# Dilution by a carrier gas at constant temperature and pressure

## 1. Premises and notation

A gas mixture is in equilibrium with pure solids through one chemical reaction. An inert carrier gas is added, and equilibrium is restored at the same temperature and total pressure. We derive the change in the extent of reaction per amount of carrier added, and then its sign. At each prompt marked **Predict**, write down an answer before reading on.

Write the reaction as

$$\sum_i \nu_i\,\mathrm{A}_i(\mathrm g)+\sum_k \nu_k\,\mathrm{B}_k(\mathrm s)=0 .$$

The coefficients are positive for products and negative for reactants, and none is zero. The indices $i$ and $j$ run over the reacting gases, of which there is at least one, and $k$ runs over the solids. The premises are these.

1. The temperature $T$ and the total pressure $P$ are fixed. Between additions of carrier the system is closed, and this single reaction changes its composition.
2. The gas is an ideal mixture. A gas with partial pressure $p_i$ has the chemical potential $\mu_i=\mu_i^\circ(T)+RT\ln(p_i/P^\circ)$, where $R$ is the gas constant and $P^\circ$ is the standard pressure.
3. Each solid is a pure phase. Its chemical potential $\mu_k^*(T,P)$ is independent of its amount and of the gas composition.
4. The carrier, of amount $n_I\ge 0$, takes no part in the reaction and does not enter the solids.
5. In the equilibrium state considered, every reacting gas and every solid in the equation is present in a positive amount.

The extent of reaction $\xi$ fixes the amounts in terms of their initial values, marked by a superscript 0:

$$n_i=n_i^0+\nu_i\xi,\qquad n_k=n_k^0+\nu_k\xi .$$

Define the amount of reacting gas $n_R$, the total amount of gas $n$, and the change in gas moles per unit extent $\Delta\nu$:

$$n_R=\sum_i n_i,\qquad n=n_R+n_I,\qquad \Delta\nu=\sum_i\nu_i .$$

The partial pressures are $p_i=n_iP/n$.

> **Predict.** What is $\Delta\nu$ for $\mathrm{WF_6(g)+3H_2(g)=W(s)+6HF(g)}$ in helium? In how many ways can $n$ change?

The sum runs over the reacting gases, so neither tungsten nor helium is counted, and $\Delta\nu=6-1-3=2$. The total amount of gas changes in two ways, by reaction and by addition of carrier:

$$n=\sum_i n_i^0+\Delta\nu\,\xi+n_I . \tag{1}$$

We take $\xi$ and $n_I$ as the independent variables. Equilibrium will tie the first to the second.

## 2. The equilibrium condition

At fixed $T$ and $P$ a closed system is in equilibrium at the minimum of its Gibbs energy $G$. The change in $G$ is the sum, over all species, of the chemical potential times the change in amount. At fixed $n_I$ the amounts change by $dn_i=\nu_i\,d\xi$ and $dn_k=\nu_k\,d\xi$, so

$$\left(\frac{\partial G}{\partial\xi}\right)_{T,P,n_I}=\sum_i\nu_i\mu_i+\sum_k\nu_k\mu_k^* . \tag{2}$$

> **Predict.** The carrier has no term of its own in equation (2). Where can its amount enter?

It enters through the partial pressures, because $n$ contains $n_I$. To see this, insert the chemical potentials of premise 2 and separate the terms that depend on composition from those that do not. Define the reaction quotient $Q$ and the equilibrium constant $K$ by

$$\ln Q=\sum_i\nu_i\ln\frac{p_i}{P^\circ},$$

$$\ln K=-\frac{1}{RT}\left[\sum_i\nu_i\mu_i^\circ(T)+\sum_k\nu_k\mu_k^*(T,P)\right].$$

In this convention $K$ contains the chemical potentials of the solids at the actual pressure. Since $T$ and $P$ are both fixed, $K$ is a constant throughout the dilution. Equation (2) becomes

$$\left(\frac{\partial G}{\partial\xi}\right)_{T,P,n_I}=RT\,f,\qquad f=\ln Q-\ln K . \tag{3}$$

Now put $p_i=n_iP/n$ into $\ln Q$. Each logarithm splits into $\ln n_i-\ln n+\ln(P/P^\circ)$, with all amounts expressed in the same unit. The last two terms are the same for every gas, so their coefficients add up to $\Delta\nu$:

$$f(\xi,n_I)=\sum_i\nu_i\ln n_i-\Delta\nu\ln n+\Delta\nu\ln\frac{P}{P^\circ}-\ln K . \tag{4}$$

By premise 5 the reaction can move a little in either direction without making any amount negative. The slope of $G$ must therefore vanish at the minimum, and the equilibrium condition is

$$f(\xi,n_I)=0 . \tag{5}$$

Away from equilibrium, equation (3) gives the direction in which $G$ falls: toward larger $\xi$ if $f<0$, and toward smaller $\xi$ if $f>0$.

## 3. Two partial derivatives

Split the process into two steps. First add carrier with the reaction held still. Then let the reaction move with the amount of carrier held fixed.

> **Predict.** In the first step, which term of equation (4) changes? Does $Q$ rise or fall if $\Delta\nu>0$?

With $\xi$ fixed, each $n_i$ is fixed, and the term that changes is $-\Delta\nu\ln n$. Equation (1) gives $\partial n/\partial n_I=1$, so

$$\left(\frac{\partial f}{\partial n_I}\right)_{\xi}=-\frac{\Delta\nu}{n} . \tag{6}$$

Every partial pressure of a reacting gas falls by the same factor, and $Q$ changes by that factor raised to the power $\Delta\nu$. For $\Delta\nu>0$ the quotient drops below $K$.

> **Predict.** Differentiate equation (4) with respect to $\xi$. Two kinds of term should appear. What are their signs?

The amount $n_i$ changes at the rate $\nu_i$, so the derivative of $\nu_i\ln n_i$ is $\nu_i^2/n_i$. This is positive for reactants and products alike. By equation (1) the total $n$ changes at the rate $\Delta\nu$, so the derivative of $-\Delta\nu\ln n$ is $-(\Delta\nu)^2/n$, which is negative or zero. Together,

$$\left(\frac{\partial f}{\partial\xi}\right)_{n_I}=D,\qquad D=S-\frac{(\Delta\nu)^2}{n},\qquad S=\sum_i\frac{\nu_i^2}{n_i} . \tag{7}$$

Differentiating equation (3) once more shows that $D$ measures the curvature of the Gibbs energy:

$$\left(\frac{\partial^2G}{\partial\xi^2}\right)_{T,P,n_I}=RT\,D . \tag{8}$$

## 4. The sign of the curvature

The direction of the shift depends on the sign of $D$, and $D$ is a difference of two terms, neither of them negative.

> **Predict.** Which inequality relates the three sums $\sum_i\nu_i$, $\sum_i\nu_i^2/n_i$ and $\sum_i n_i$? Try writing $\nu_i$ as a product of two factors.

Since each $n_i$ is positive, we can write $\nu_i=(\nu_i/\sqrt{n_i})\sqrt{n_i}$. The Cauchy–Schwarz inequality for the vectors with components $\nu_i/\sqrt{n_i}$ and $\sqrt{n_i}$ then gives

$$(\Delta\nu)^2\le\left(\sum_i\frac{\nu_i^2}{n_i}\right)\left(\sum_i n_i\right)=S\,n_R .$$

To find when equality holds, write the difference of the two sides as a double sum:

$$S\,n_R-(\Delta\nu)^2=\sum_i\sum_j\left(\frac{\nu_i^2n_j}{n_i}-\nu_i\nu_j\right).$$

The terms with $i=j$ vanish. The terms $(i,j)$ and $(j,i)$ add to $\nu_i^2n_j/n_i+\nu_j^2n_i/n_j-2\nu_i\nu_j$, which is $n_in_j$ times a square. Hence

$$S\,n_R-(\Delta\nu)^2=\sum_{i<j}n_in_j\left(\frac{\nu_i}{n_i}-\frac{\nu_j}{n_j}\right)^2 .$$

The definition of $D$ contains $n$, whereas this identity contains $n_R$. Using $n=n_R+n_I$, we have $nD=Sn_I+Sn_R-(\Delta\nu)^2$, and so

$$D=\frac{n_I}{n}\,S+\frac1n\sum_{i<j}n_in_j\left(\frac{\nu_i}{n_i}-\frac{\nu_j}{n_j}\right)^2 . \tag{9}$$

> **Predict.** Equation (9) shows that $D\ge0$. What two things must happen together for $D$ to be zero?

Both terms must vanish. Since $S>0$, the first vanishes when there is no carrier. The second vanishes when all the ratios $\nu_i/n_i$ are equal, which includes the case of a single reacting gas, where the sum is empty. Either of the following conditions is therefore sufficient for $D>0$:

- Some carrier is already present, $n_I>0$.
- Gases stand on both sides of the equation. Two of the ratios $\nu_i/n_i$ then have opposite signs and cannot be equal.

Under either condition $D$ is positive at every extent for which the amounts are positive. By equation (8), $G$ is then strictly convex in $\xi$, and $f$ is strictly increasing. Equation (5) has at most one solution, and that solution is the minimum of $G$.

## 5. The dilution shift

> **Predict.** Both the old and the new equilibrium satisfy $f=0$. Combine equations (6) and (7) to find $d\xi/dn_I$.

The function $f$ is smooth where the amounts $n_i$ are positive. If $D>0$, the implicit function theorem makes the equilibrium extent a differentiable function of $n_I$. Along that function $f$ stays zero, so its total differential vanishes:

$$df=D\,d\xi-\frac{\Delta\nu}{n}\,dn_I=0 .$$

Dividing by $D\,dn_I$ gives the result:

$$\boxed{\;\left(\frac{d\xi}{dn_I}\right)_{T,P}=\frac{\Delta\nu/n}{\displaystyle\sum_i\frac{\nu_i^2}{n_i}-\frac{(\Delta\nu)^2}{n}}\;} \tag{10}$$

All amounts on the right are equilibrium amounts, and $n$ includes the carrier. The formula holds under premises 1 to 5, except in the case $D=0$ identified in Section 4. At $n_I=0$ it is a one-sided derivative.

The denominator is positive, so the shift has the sign of $\Delta\nu$. If $\Delta\nu>0$, dilution advances the reaction. If $\Delta\nu<0$, dilution drives it back. If $\Delta\nu=0$, the extent does not change. Under the stated premises, **dilution at constant temperature and pressure favours the side with more moles of gas**.

> **Predict.** Someone writes the same reaction backward, or doubles all its coefficients. Does the predicted change in the amount of a solid differ?

It does not. From $dn_k=\nu_k\,d\xi$ and equation (10),

$$\frac{dn_k}{dn_I}=\frac{\nu_k\,\Delta\nu}{nD} . \tag{11}$$

Multiplying all coefficients by a nonzero number $\lambda$ multiplies both the numerator and $D$ by $\lambda^2$, and the ratio is unchanged. Equation (11) also says that dilution deposits a solid that stands on the side with more gas, and consumes a solid that stands on the side with less gas.

## 6. Finite additions and the exhaustion of a solid

Let a finite addition of carrier raise the total amount of gas from $n$ to $n'$ while $\xi$ is held at its old equilibrium value. Equation (4) shows that $f$ changes from zero to

$$f=-\Delta\nu\ln\frac{n'}{n} .$$

Take $\Delta\nu>0$, so that this value is negative. Carrier is now present, so $f$ increases strictly with $\xi$, and any new zero of $f$ lies at a larger extent. For $\Delta\nu<0$ the same argument applies with the direction reversed.

> **Predict.** Could the reaction run out of a gas before it reaches the new zero? Could it run out of a solid?

As a gaseous reactant is used up, its term $\nu_i\ln n_i$ tends to $+\infty$, while the carrier keeps $\ln n$ finite. Thus $f$ passes through zero before that gas is gone. The amount of a solid does not appear in equation (4), so a solid reactant can be exhausted while $f$ is still negative. The minimum of $G$ then lies at the end of the allowed range of $\xi$. Premise 5 is no longer met, and further carrier leaves the extent at that end.

The model sublimation $\mathrm{B(s)=A(g)}$ shows this explicitly. Start with an amount $b$ of solid and no vapour, so that $n_A=\xi$. Write $p^*=KP^\circ$ and suppose that $p^*<P$. Equation (5) reads $n_AP/(n_A+n_I)=p^*$, with the solution

$$\xi=n_A=\frac{p^*}{P-p^*}\,n_I .$$

Here $\Delta\nu=1$ and $D=1/n_A-1/n=n_I/(n_An)$. Equation (10) gives the slope $n_A/n_I=p^*/(P-p^*)$, in agreement with the solution. The extent rises linearly until $n_I=b(P-p^*)/p^*$, and beyond that it stays at $b$. This model also contains the case $D=0$: without carrier, $Q=P/P^\circ$ for every positive amount of vapour, so a change of extent cannot bring $Q$ to $K$.

## 7. The role of constant pressure

> **Predict.** Suppose that the carrier is forced into a fixed gas volume instead. Does the extent still change?

For this comparison, replace the fixed pressure by a fixed gas volume $V$. Add the premise that the chemical potentials of the solids do not depend on pressure, so that $K$ remains constant as $P$ rises. The ideal gas law gives $p_i=n_iRT/V$, and

$$f=\sum_i\nu_i\ln\frac{n_iRT}{VP^\circ}-\ln K .$$

This expression does not contain $n_I$, and its derivative with respect to $\xi$ is $S>0$. Its zero therefore stays where it was, and $d\xi/dn_I=0$. The shift in equation (10) comes from the expansion that holds $P$ constant: the volume $V=nRT/P$ grows when carrier is added, which lowers the partial pressures of the reacting gases.

## 8. Tungsten deposition in helium

Apply the result to a model system in which

$$\mathrm{WF_6(g)+3H_2(g)=W(s)+6HF(g)}$$

is the sole reaction, helium is the carrier, and premises 1 to 4 hold. Start with an amount $a$ of WF₆ and $3a$ of H₂, with no HF and no tungsten. Define the conversion $x=\xi/a$ and the carrier ratio $y=n_I/a$.

| Species | Coefficient | Amount |
|---|---|---|
| WF₆(g) | $-1$ | $a(1-x)$ |
| H₂(g) | $-3$ | $3a(1-x)$ |
| HF(g) | $+6$ | $6ax$ |
| W(s) | $+1$ | $ax$ |
| He(g) | none | $ay$ |

The total amount of gas is $n=aN$, where $N=4+2x+y$.

> **Predict.** Write $Q$ in terms of $x$ and $N$. Is there an equilibrium that satisfies premise 5 for every $y\ge0$?

Inserting the partial pressures gives

$$Q=\frac{(6x)^6}{(1-x)\,[3(1-x)]^3}\left(\frac{P}{NP^\circ}\right)^2=\frac{12^3\,x^6}{(1-x)^4N^2}\left(\frac{P}{P^\circ}\right)^2 .$$

The quotient tends to zero as $x\to0$ and to infinity as $x\to1$, so it equals $K$ somewhere between. All amounts of reacting species, including that of tungsten, are positive there, and premise 5 is met. Gases stand on both sides, so $D>0$ and the solution is unique, even without helium. Taking the positive square root of $Q=K$ gives the cubic equation

$$x^3=\kappa\,(1-x)^2(4+2x+y),\qquad \kappa=\frac{P^\circ}{P}\sqrt{\frac{K}{12^3}} . \tag{12}$$

> **Predict.** Evaluate $S$ from the table, and then use equation (10) to find $dx/dy$.

The three gases contribute

$$aS=\frac{1}{1-x}+\frac{9}{3(1-x)}+\frac{36}{6x}=\frac{4}{1-x}+\frac6x .$$

Since $d\xi/dn_I=dx/dy$ and $\Delta\nu=2$, equation (10) becomes

$$\frac{dx}{dy}=\frac{2/N}{\dfrac{4}{1-x}+\dfrac6x-\dfrac4N}=\left[N\left(\frac{2}{1-x}+\frac3x\right)-2\right]^{-1} . \tag{13}$$

We can check this without using equation (10), because equation (12) is linear in $y$:

$$y=\frac{x^3}{\kappa(1-x)^2}-4-2x . \tag{14}$$

The first term on the right equals $N$, and its logarithmic derivative with respect to $x$ is $3/x+2/(1-x)$. Hence $dy/dx=N[3/x+2/(1-x)]-2$, which is the reciprocal of equation (13).

## 9. Numerical illustration

Take $a$ = 1 mol and $P$ = 100 kPa, with the standard pressure $P^\circ$ = 100 kPa. At the fixed temperature, let the equilibrium constant have the assumed value $K$ = 10000. This is a parameter of the model, and the numbers below belong to the model rather than to the real tungsten system. Equation (12) then has $\kappa$ = 2.406.

Begin with 4.0 mol of helium, so that $y$ = 4. The root of equation (12) between 0 and 1 is $x$ = 0.8404. The gas contains 0.160 mol of WF₆, 0.479 mol of H₂ and 5.04 mol of HF. With the helium, the total is $n$ = 9.68 mol.

> **Predict.** Use these amounts in equation (10). How much more tungsten is present at equilibrium after a further 0.10 mol of helium is added?

The pieces of equation (10) are:

- $S$ = 32.20 mol⁻¹
- $(\Delta\nu)^2/n$ = 0.413 mol⁻¹
- $D$ = 31.78 mol⁻¹
- $\Delta\nu/n$ = 0.207 mol⁻¹

The slope is $d\xi/dn_I$ = 0.00650 mole of tungsten per mole of helium. To first order, the addition deposits 6.50 × 10⁻⁴ mol of tungsten. Solving equation (12) again with the new amount of helium gives 6.46 × 10⁻⁴ mol, and the two values agree to within two per cent.

Dilution at fixed pressure is compared with its first-order estimate and with dilution at fixed volume in this plot of conversion against carrier ratio, for $K$ = 10000. At $P$ = 100 kPa the conversion rises ever more slowly, so the tangent that equation (10) gives at $y$ = 4 follows the curve for small additions of helium but overestimates the effect of large ones. If the gas is instead held at the volume of the helium-free equilibrium, under the added premise of Section 7, the conversion stays at $x$ = 0.804.

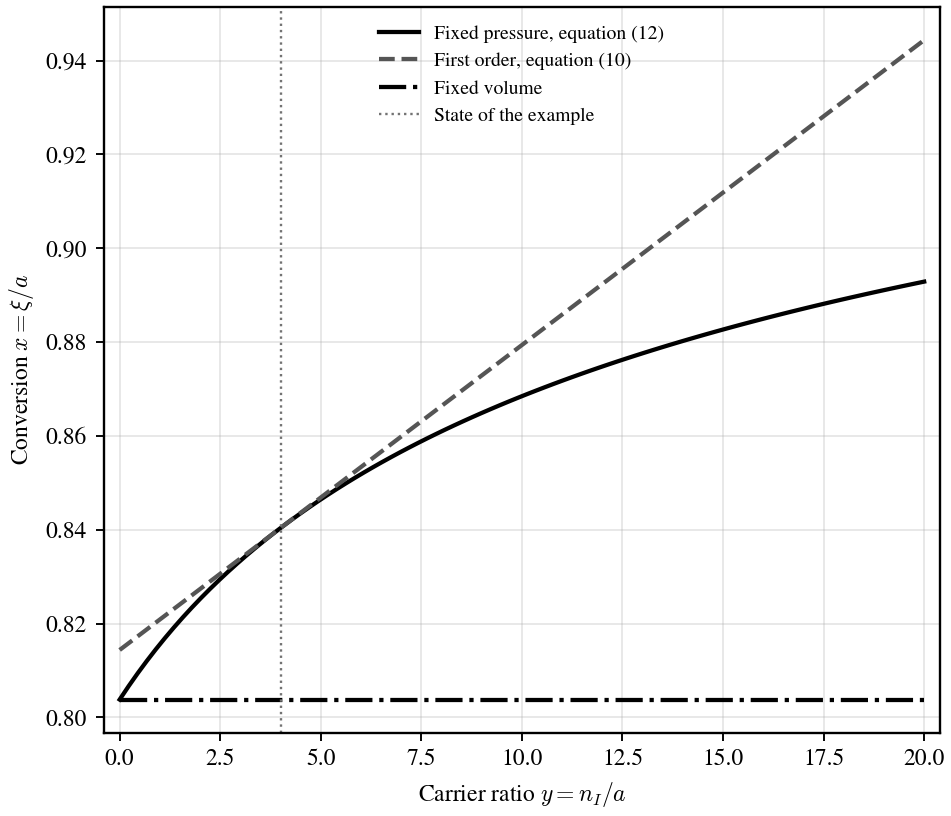

> **Predict.** Further dilution produces more HF along with the tungsten. Must the partial pressure of HF rise too?

It need not, because $p_{\mathrm{HF}}=6xP/N$ has the growing total $N$ in its denominator. Equations (12) and (13) give the following states.

| $y$ | Conversion $x$ | Unreacted fraction $1-x$ | $d\xi/dn_I$ | $p_{\mathrm{HF}}$ (kPa) |
|---|---|---|---|---|
| 0 | 0.804 | 0.196 | 0.0131 | 86.0 |
| 4 | 0.840 | 0.160 | 0.00650 | 52.1 |
| 16 | 0.885 | 0.115 | 0.00222 | 24.4 |
| 64 | 0.931 | 0.069 | 4.46 × 10⁻⁴ | 7.99 |
| 256 | 0.962 | 0.038 | 6.78 × 10⁻⁵ | 2.20 |

From each row to the next the conversion rises and the partial pressure of HF falls. The slope stays positive but decreases, so a mole of added helium deposits less tungsten in the more dilute states. Between the first row and the last, at unchanged $T$, $P$ and $K$, dilution raises the equilibrium amount of tungsten from 0.804 mol to 0.962 mol and reduces the unreacted WF₆ by a factor of 5.22.